# Correlation factor of arsenic swapping with a vacancy in silicon

**Question.** I picture arsenic in silicon moving by trading places with a neighbouring vacancy. After each swap the vacancy sits right behind the arsenic, so it can undo the move. Say the swap rate is $w_2$, the vacancy gets to each *other* neighbour of the arsenic at an effective rate $r$, and it is lost for good at a rate $g$. How do these rates give the correlation factor $f$, where do $r$ and $g$ come from, and what does $f$ come to at 1300 K?

## Answer

$$f=\frac{g+4r}{g+4r+2w_2}$$

The premises are a cubic crystal without a driving force, at most one vacancy near the dopant, and a lost vacancy that is replaced by one with no memory: the next swap then goes in each of the four bond directions with equal probability. The bond length is $d$. The unit vectors from the dopant to its neighbours are $\mathbf e_1,\dots,\mathbf e_4$, with $\mathbf e_i\cdot\mathbf e_j=-1/3$ for $i\ne j$ and $\sum_i\mathbf e_i=0$. On the other sublattice all four are reversed.

### Problem 1: From successive jumps to $f$

Let the dopant make jumps $\mathbf x_1,\dots,\mathbf x_n$, and define $f=\lim_{n\to\infty}\langle R_n^2\rangle/(nd^2)$ with $\mathbf R_n=\sum_i\mathbf x_i$. Express $f$ through $t=\langle\cos\theta\rangle$, where $\theta$ is the angle between two successive jumps.

**Solution.** Right after jump $\mathbf x_i$ the vacancy is at $-\mathbf x_i$ from the dopant. This arrangement has a threefold axis along $\mathbf x_i$, so the mean of the next jump lies on that axis:

$$\langle\mathbf x_{i+1}\rangle_{\mathbf x_i}=t\,\mathbf x_i .$$

Inversion maps one sublattice onto the other, so $t$ is the same on both. The last jump fixes the arrangement completely, so the step can be repeated, and $\langle\mathbf x_i\cdot\mathbf x_{i+m}\rangle=t^m d^2$. Expanding the square gives

$$\frac{\langle R_n^2\rangle}{nd^2}=1+2\sum_{m=1}^{n-1}\left(1-\frac mn\right)t^m .$$

For $-1<t<1$ the limit is

$$f=1+2\sum_{m=1}^{\infty}t^m=\frac{1+t}{1-t}.$$

### Problem 2: Where does the next swap come from?

The vacancy starts at neighbour 1, the site the dopant has just left. Find $t$ from $w_2$, $r$ and $g$.

**Solution.** Let $P_s$ be the probability that this vacancy makes the next swap from neighbour 1, and $P_o$ the probability that it does so from one given other neighbour. Sorting by the first event, with total rate $K=w_2+3r+g$,

$$KP_s=w_2+3rP_o,\qquad KP_o=rP_s+2rP_o .$$

Subtracting the second equation from the first gives $K(P_s-P_o)=w_2-r(P_s-P_o)$, hence

$$P_s-P_o=\frac{w_2}{w_2+4r+g}.$$

The mean direction of the next jump is $P_s\mathbf e_1+P_o(\mathbf e_2+\mathbf e_3+\mathbf e_4)=(P_s-P_o)\mathbf e_1$. A replacement vacancy adds zero, because its four directions are equally likely. The previous jump pointed along $-\mathbf e_1$, so

$$t=-\frac{w_2}{w_2+4r+g}.$$

### Problem 3: The correlation factor

Combine the two results for $g+4r>0$.

**Solution.** Multiply the numerator and denominator of $(1+t)/(1-t)$ by $w_2+4r+g$:

$$f=\frac{(w_2+4r+g)-w_2}{(w_2+4r+g)+w_2}=\frac{g+4r}{g+4r+2w_2}.$$

The 4 has a definite origin: three transfers leave neighbour 1, and the subtraction in Problem 2 adds one more $r$.

### Problem 4: $r$ and $g$ from single hops

The vacancy hops from a first neighbour of the dopant to each of three second neighbours at rate $u$. From a second neighbour it returns at rate $b$ and takes each of the three outward bonds at rate $c$. Find $r$ and $g$ if it is lost once it gets beyond the sites that close a six-membered ring through the dopant.

**Solution.** In units of $d$, the second neighbours are $\mathbf e_i-\mathbf e_j$ with $j\neq i$. Their outward bonds lead to

- two ring sites $\mathbf e_i-\mathbf e_j+\mathbf e_k$, with $k\ne i,j$, each shared with the second neighbour $\mathbf e_k-\mathbf e_j$;
- one site $2\mathbf e_i-\mathbf e_j$, which counts as lost.

Take the four hops from a ring site as equally likely. Two of them lead to the second neighbours that share it, and two lead to loss.

For fixed $j$, three second neighbours are thus linked in a triangle. Starting from one of them, let $A$ be the probability of returning to its own first neighbour, and $B$ that of reaching the first neighbour of one given other member. Then

$$(b+3c)A=b+\frac c2(A+B),\qquad (b+3c)B=\frac c4(A+B)+\frac c2B .$$

The combinations $A-B$ and $A+2B$ separate:

$$A-B=\frac{4b}{4b+11c},\qquad A+2B=\frac{b}{b+2c},$$

$$B=\frac{bc}{(b+2c)(4b+11c)} .$$

Two first neighbours $i$ and $k$ are connected through two triangles, one for each $j\ne i,k$. A vacancy leaves a first neighbour at total rate $3u$ and is lost with probability $1-A-2B$. Therefore

$$r=2uB=\frac{2ubc}{(b+2c)(4b+11c)},\qquad g=\frac{6uc}{b+2c}.$$

Returns to the same first neighbour add equal terms to both sides of each equation in Problem 2 and cancel. The duration of an excursion does not enter, since $f$ is defined per jump.

### Problem 5: An arsenic–vacancy pair at 1300 K

Give each rate the form $\nu e^{-E/k_BT}$ with a common, temperature-independent $\nu$. The barriers below are assumed parameters of a model pair. Find $f$, the probability that a jump is reversed by the next one, and the contribution of $f$ to the activation energy.

| Hop | Assumed barrier (eV) | Rate divided by $w_2$ |
|---|---|---|
| swap, $w_2$ | 0.7 | 1 |
| first to second neighbour, $u$ | 0.9 | 0.168 |
| second to first neighbour, $b$ | 0.5 | 5.96 |
| second neighbour outward, $c$ | 0.6 | 2.44 |

**Solution.** Problem 4 gives $r/w_2=$ 0.00888 and $g/w_2=$ 0.227. The common $\nu$ cancels, and

$$f=\frac{g+4r}{g+4r+2w_2}=0.116.$$

If the next jump is a reversal with probability $q$, the other three directions share $1-q$ and each has $\cos\theta=1/3$. So $t=-q+(1-q)/3$, or

$$q=\frac{1-3t}{4}.$$

With $t=$ −0.792 this is $q=$ 0.844.

The dopant's diffusion coefficient is $D=f\,p\,w_2d^2/6$, where $p$ is the probability that a vacancy occupies one of its nearest-neighbour sites. Write $H=g+4r$, which from Problem 4 is

$$H=\frac{uc\,(32b+66c)}{(b+2c)(4b+11c)} .$$

Its activation energy $E_H=-d\ln H/d(1/k_BT)$ follows term by term:

$$E_H=E_u+E_c+\frac{32bE_b+66cE_c}{32b+66c}-\frac{bE_b+2cE_c}{b+2c}-\frac{4bE_b+11cE_c}{4b+11c}.$$

This equals 0.948 eV. Differentiating $\ln f=\ln H-\ln(H+2w_2)$ gives

$$E_f=-\frac{d\ln f}{d(1/k_BT)}=(1-f)(E_H-E_2),$$

which is 0.219 eV. At fixed $p$, the activation energy of $D$ is therefore $E_2+E_f=$ 0.919 eV, compared with 0.7 eV for the swap alone. For this model pair at 1300 K, the correlation factor is **$f=$ 0.116**: the arsenic diffuses at that fraction of the rate it would have if the same number of swaps were uncorrelated.

Temperature is varied in the plot of $f$ for three values of the barrier $E_u$, with $E_2=$ 0.7 eV, $E_b=$ 0.5 eV and $E_c=$ 0.6 eV held fixed. Each curve rises with temperature, and a lower $E_u$ gives a larger $f$ because the vacancy leaves the first-neighbour site more readily before it can undo the swap.

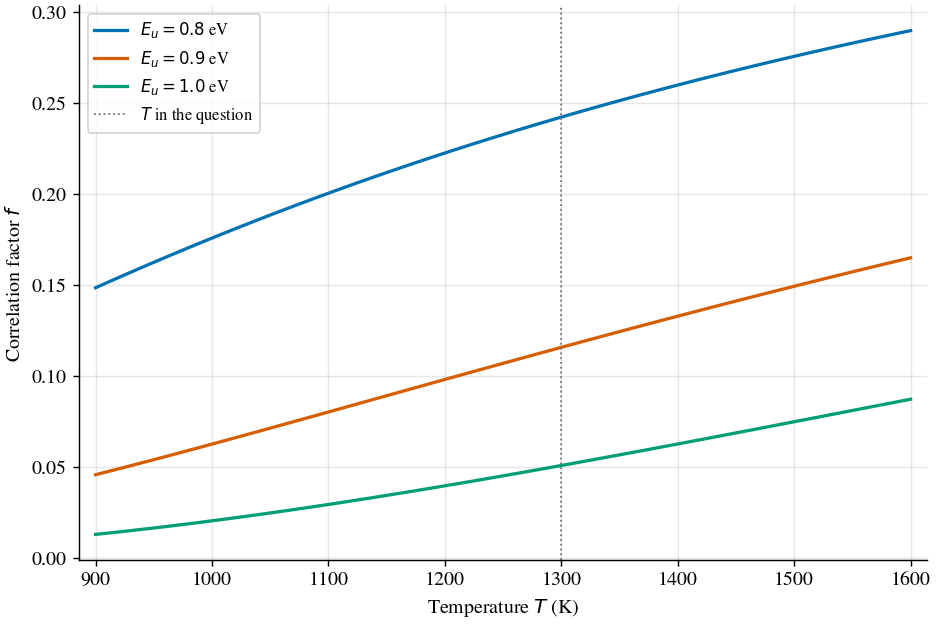

